\section{Evjen summation for rock salt: limits and scaling}

\subsection*{Dimensional analysis}

Place point charges $(-1)^{i+j+k}q$ in vacuum at the positions $d\,(i,j,k)$, where $i,j,k$ are integers, $q>0$ and $d$ is the nearest-neighbour distance. We use SI units, and the potential of any finite set of charges vanishes at infinity. The quantities $q$, $d$ and $\varepsilon_0$ form one potential scale and no dimensionless group. The potential that the other ions produce at the central cation is therefore
\begin{equation}
\phi=-MV_0,\qquad V_0=\frac{q}{4\pi\varepsilon_0 d},
\label{eq:scale}
\end{equation}
where the Madelung constant $M$ is a pure number. An anion site has the potential $-\phi$, and the energy per ion pair is $U=q\phi$. Thus $\phi\propto q/d$ and $U\propto q^2/d$, with no crossover in $q$ or $d$. A crossover requires a dimensionless parameter, and we examine three: the size of the summed region, the weight of its surface and the width of the ions.

\subsection*{Small cubes}

The lattice sum of $1/r$ diverges, so the signed sum needs a prescribed order. Evjen's prescription takes a cube of half-edge $nd$, with integer $n\ge1$:
\begin{equation}
M_n=-\sum_{i,j,k=-n}^{n}{}'\;\frac{w_iw_jw_k\,(-1)^{i+j+k}}{\sqrt{i^2+j^2+k^2}} .
\label{eq:evjen}
\end{equation}
The prime omits the origin, $w_i=1$ for $|i|<n$, and $w_{\pm n}=1/2$. Face, edge and corner ions thus carry the weights $1/2$, $1/4$ and $1/8$.

The moment $x^ay^bz^c$ of the weighted charges, central ion included, factorises into $q\,d^{a+b+c}m_am_bm_c$ with $m_a=\sum_i w_i(-1)^i i^a$. Odd $m_a$ vanish by symmetry, and pairing neighbouring sites gives
\begin{equation}
m_0=0,\qquad m_2=-\sum_{i=0}^{n-1}(-1)^i(2i+1)=(-1)^n n .
\end{equation}
Each cube is therefore neutral, and all its moments of degree below six vanish. The first to survive is $x^2y^2z^2$.

The smallest cube has 6 face, 12 edge and 8 corner ions, so
\begin{equation}
M_1=\frac62-\frac{3}{\sqrt2}+\frac{1}{\sqrt3}=1.4560.
\end{equation}
The next two give $M_2=1.7518$ and $M_3=1.7470$.

\subsection*{The infinite cube}

With $r$ in units of $d$, the identity $1/r=(2/\sqrt\pi)\int_0^\infty e^{-t^2r^2}dt$ factorises the sum \eqref{eq:evjen}:
\begin{equation}
M_n=\frac{2}{\sqrt\pi}\int_0^\infty\bigl(1-\theta_n^3\bigr)\,dt,\qquad
\theta_n=\sum_{i=-n}^{n}w_i(-1)^ie^{-t^2i^2}.
\label{eq:int}
\end{equation}
As $n\to\infty$ at fixed $t>0$, $\theta_n$ tends to
\begin{equation}
\theta=1+2\sum_{i=1}^\infty(-1)^ie^{-t^2i^2}
=\frac{2\sqrt\pi}{t}\sum_{p=0}^\infty e^{-\pi^2(p+1/2)^2/t^2},
\label{eq:theta}
\end{equation}
where the second form follows by Poisson summation. The two forms show that $0<\theta<1$. Removing the two tails of the first series gives $\theta_n=\theta+(-1)^nb_n$, with
\begin{equation}
b_n=-g(n)+2g(n+1)-2g(n+2)+\dots=\tanh(D/2)\,g\big|_{x=n}.
\label{eq:tail}
\end{equation}
Here $g(x)=e^{-t^2x^2}$ and $D=\partial/\partial x$, so that $e^D$ is the unit shift. The operator form follows from $1-2/(1+e^D)=\tanh(D/2)$, and its expansion in $D$ is Boole's asymptotic summation formula.

Since $g$ decreases, the alternating series obeys $|b_n|\le e^{-t^2n^2}$. Hence $|\theta_n^3-\theta^3|\le7e^{-t^2n^2}$, whose integral vanishes as $1/n$, and $M_n$ converges to
\begin{equation}
M=\frac{2}{\sqrt\pi}\int_0^\infty\bigl(1-\theta^3\bigr)\,dt=1.747565.
\label{eq:M}
\end{equation}
Splitting this integral at any $t$, with the first series of \eqref{eq:theta} above the split and the second below it, produces the real-space, reciprocal-space and self terms of Ewald's sum. The two methods therefore have the same limit.

\subsection*{Large cubes: faces, edges and corners}

Expanding $\theta_n^3$ divides the error into three parts,
\begin{equation}
M_n-M=-\frac{2}{\sqrt\pi}\int_0^\infty\Bigl[3(-1)^n\theta^2b_n+3\theta b_n^2+(-1)^nb_n^3\Bigr]dt
\equiv F_n+E_n+C_n .
\end{equation}
They have one, two and three coordinates at the boundary and belong to the faces, edges and corners respectively.

For large $n$ the factor $b_n$ confines the integral to small $t$, where the term $p=0$ of \eqref{eq:theta} dominates. With this term, $(2/\sqrt\pi)\int_0^\infty\theta^2g\,dt\simeq4\sqrt2\,e^{-\kappa x}$, where $\kappa=\sqrt2\,\pi$. On this exponential the operator in \eqref{eq:tail} acts as the factor $-\tanh(\kappa/2)$, so
\begin{equation}
F_n\simeq(-1)^nB\,e^{-\kappa n},\qquad B=12\sqrt2\,\tanh(\kappa/2)=16.58.
\label{eq:face}
\end{equation}
For the edges, the bound on $b_n$ limits $|E_n|$ at leading order to $12K_0(\kappa n)$, with $K_0$ the modified Bessel function. This bound falls as $n^{-1/2}e^{-\kappa n}$, faster than $F_n$.

The corner term contains no factor $\theta$, and the integral over $t$ restores $1/r$:
\begin{equation}
C_n=-(-1)^n\tanh\frac{D_x}{2}\tanh\frac{D_y}{2}\tanh\frac{D_z}{2}\;\frac1r\,\bigg|_{(n,n,n)} .
\label{eq:corner}
\end{equation}
The operator expands as $\tfrac18D_xD_yD_z\,(1-\nabla^2/12+\dots)$, and each derivative brings a factor $1/n$. We have $D_xD_yD_z\,r^{-1}=-15xyz/r^7$, while the term of order $n^{-6}$ vanishes because $\nabla^2r^{-1}=0$. Therefore
\begin{equation}
C_n=(-1)^n\frac{A}{n^4}+O(n^{-8}),\qquad A=\frac{5}{72\sqrt3}=0.04009.
\label{eq:law}
\end{equation}
The corners dominate at large $n$, and $M_n$ approaches $M$ from alternate sides as $n^{-4}$.

The ratio of the leading face and corner terms is $(B/A)\,n^4e^{-\kappa n}$, which decreases for $n\ge1$. It equals $4.86$ at $n=1$ and passes through unity at $n_\times=1.96$. The corner term is thus the larger of the two from the second cube onward.

The error first drops steeply with the face term and then, beyond $n_\times$, settles onto the straight line of the $n^{-4}$ corner law. The logarithmic plot shows the exact $|M_n-M|$ for $n=1$ to $5$ as points, with $Be^{-\kappa n}$, $A/n^4$ and their sum drawn for continuous $n$. The sum is only approximate for the two smallest cubes, but follows the points closely from $n=3$ onward.

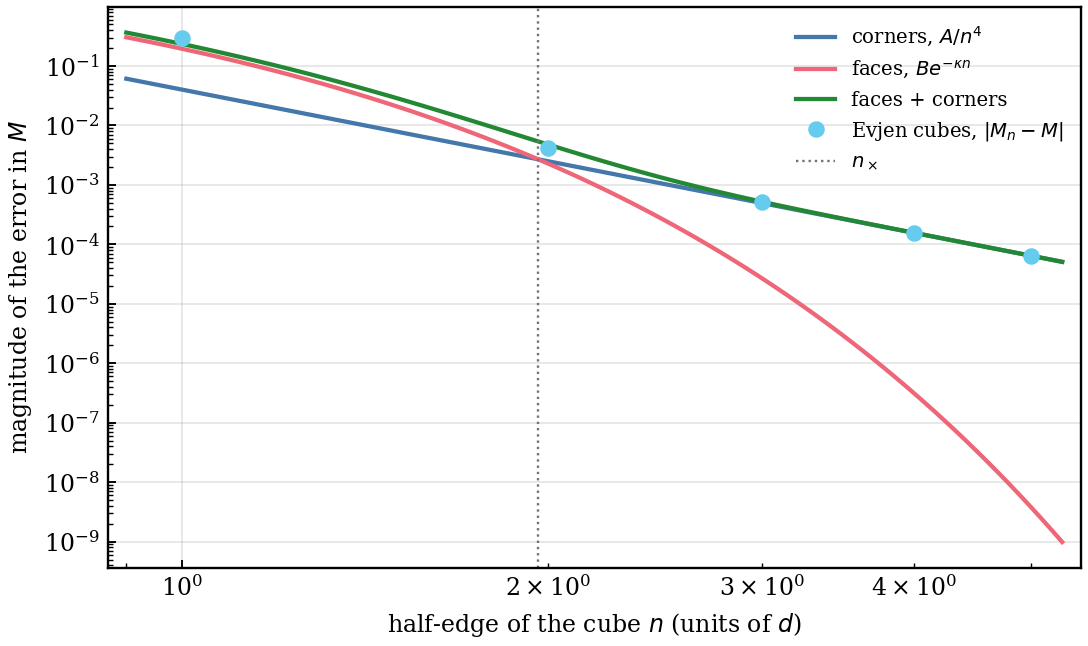

\subsection*{The surface weight}

Now let $w_{\pm n}=\tfrac12+\delta$, so that $\delta=\tfrac12$ is the unweighted cube. Then $m_0=2\delta(-1)^n$, and the cube carries the charge $8\delta^3(-1)^nq$. Each $\tanh(D/2)$ becomes $2\delta+\tanh(D/2)$, which leaves the face and edge terms exponentially small. At the corner,
\begin{equation}
\frac1r=\frac{1}{\sqrt3\,n},\qquad
D_x\frac1r=-\frac{1}{3\sqrt3\,n^2},\qquad
D_xD_y\frac1r=\frac{1}{3\sqrt3\,n^3}.
\end{equation}
Equation \eqref{eq:corner} then gives, for large $n$ at fixed $u=n\delta$,
\begin{equation}
M_n-M=\frac{(-1)^n}{\sqrt3\,n^4}\Bigl(\frac{5}{72}-\frac u2+2u^2-8u^3\Bigr)+O(n^{-6}).
\label{eq:weight}
\end{equation}
For $|u|\ll1$ the Evjen error is multiplied by $1-36u/5$. For $|u|\gg1$ the error tends to $-(-1)^n8\delta^3/(\sqrt3\,n)$, with the correction factor $1-1/(4u)$. This limit is the contribution of the net charge placed at the corner distance $\sqrt3\,nd$. The two limiting terms have equal magnitude at
\begin{equation}
n|\delta|=(5/576)^{1/3}=0.206.
\end{equation}
Any fixed $\delta\ne0$ therefore turns the $n^{-4}$ law into an $n^{-1}$ law in a sufficiently large cube.

\subsection*{The width of the ions}

Replace each point by a cloud of the same charge with density proportional to $e^{-R^2/s^2}$, where $R$ is the distance from its centre, and put $T=d/s$. The kernel $1/r$ becomes $\operatorname{erf}(Tr)/r$, which cuts off the integral \eqref{eq:M} at $t=T$. The potential of the other clouds at the centre of a cation is $-V_0M(T)$, with
\begin{equation}
M(T)=\frac{2}{\sqrt\pi}\int_0^T\bigl(1-\theta^3\bigr)\,dt .
\label{eq:width}
\end{equation}
Equation \eqref{eq:theta} gives $1-\theta^3\simeq6e^{-t^2}$ at large $t$ and $\theta^3\simeq8\pi^{3/2}t^{-3}e^{-3\pi^2/4t^2}$ at small $t$. Integration yields
\begin{equation}
M(T)\simeq
\begin{cases}
M-6\operatorname{erfc}T, & T\gg1,\\[4pt]
\dfrac{2T}{\sqrt\pi}-\dfrac{32}{3\pi}\,e^{-3\pi^2/4T^2}, & T\ll1.
\end{cases}
\end{equation}
For narrow ions the correction comes from the tails of the six nearest neighbours. For wide ions the total density tends to zero, and the other clouds supply minus the potential of the omitted one, $\phi\to-q/(2\pi^{3/2}\varepsilon_0s)$, independent of $d$. The two leading terms cross at $T_\times=\sqrt\pi\,M/2=1.55$.

\subsection*{Numbers for a point-charge model of MgO}

Take $d=2.106$~\AA{} and assume ionic charges of magnitude $q=2\,e$. In this model $V_0=13.67$~V. The site potential is $-23.90$~V at Mg and the opposite at O, and $U=-47.80$~eV per ion pair. The table compares the error of each Evjen cube with the leading terms \eqref{eq:law} and \eqref{eq:face}.

\begin{center}
\begin{tabular}{ccrrr}
\hline
$n$ & $M_n$ & $V_0(M_n-M)$ (mV) & $V_0C_n$ (mV) & $V_0(C_n+F_n)$ (mV)\\
\hline
1 & $1.456030$ & $-3987$ & $-548$ & $-3214$\\
2 & $1.751769$ & $57.5$ & $34.3$ & $65.6$\\
3 & $1.747042$ & $-7.15$ & $-6.77$ & $-7.14$\\
4 & $1.747721$ & $2.14$ & $2.14$ & $2.15$\\
5 & $1.747501$ & $-0.876$ & $-0.877$ & $-0.877$\\
\hline
\end{tabular}
\end{center}

For a tolerance $\Delta$ on the potential, equation \eqref{eq:law} requires $n\gtrsim(AV_0/\Delta)^{1/4}$, so the number of sites, $(2n+1)^3$, grows as $\Delta^{-3/4}$. With $\Delta=1$~mV the estimate is $4.84$, and $n=5$ is indeed the first cube that meets the tolerance. At that size the surface-weight crossover lies at $|\delta|=0.041$. The unweighted cube requires $n\gtrsim V_0/(\sqrt3\,\Delta)=7900$, and its number of sites grows as $\Delta^{-3}$.

The width crossover lies at $s=d/T_\times=1.36$~\AA. An assumed width $s=0.8$~\AA{} gives $T=2.63$, on the narrow side of it. Equation \eqref{eq:width} then lowers $|\phi|$ by $16.1$~mV, against $16.2$~mV from the leading term $6V_0\operatorname{erfc}T$. At this width the shift exceeds the truncation error of the point-charge cube $n=3$ and is smaller than that of the cube $n=2$.